Two changes can lighten the electrons of an inverted-gap semiconductor: raising the Kane energy $E_p$ by 15 % (A), or shrinking the gap $|E_g|$ by 15 % (C). In the three-level Kane model, the energy $E$ above the band edge $E_c$ obeys

$$E\,(E+|E_g|)\,\frac{E+\Delta}{E+2\Delta/3}=\frac{\hbar^2E_p}{2m_e}k^2,$$

with free mass $m_e$ and spin-orbit splitting $\Delta$. The fraction only slides from 3/2 to 1 as $E$ grows, so reducing $\Delta$ equally (B) barely matters. At $T=0$, states fill up to $k_F=(3\pi^2n)^{1/3}$, where the mass $m=\hbar^2k/(dE/dk)$ is read.

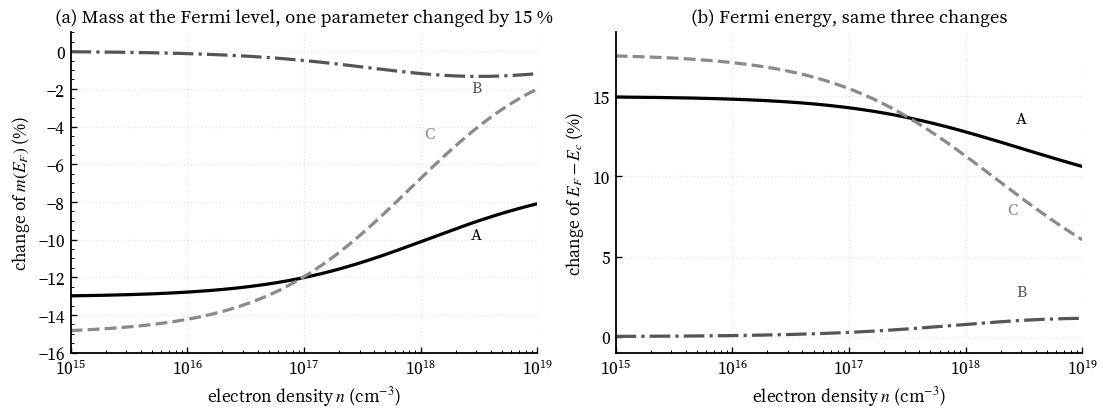

At the left of (a), $E\ll|E_g|$ and $m\propto|E_g|/E_p$. C gives $0.85$, A only $1/1.15\approx0.87$, so C wins. With filling, the band straightens towards $E\propto\sqrt{E_p}\,k$, hence $m\propto k_F/\sqrt{E_p}$. The gap drops out, so C fades towards zero, while A tends to $1/\sqrt{1.15}$, about −7 %. Hence the crossing.

Now compare its density with that of the crossing in (b). The Fermi energy sums the slopes of all filled states,

$$E_F-E_c=\int_0^{k_F}\frac{\hbar^2k}{m(k)}\,dk,$$

so C's early lead survives after its mass advantage has gone. Between the two crossings, choose A for the lighter mass, C for the higher Fermi energy.

Side valleys are omitted; if they lie 0.1 eV up, they start filling just below $10^{18}$ cm$^{-3}$.

Cost: a run of the calculation behind this took under 0.01 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs.
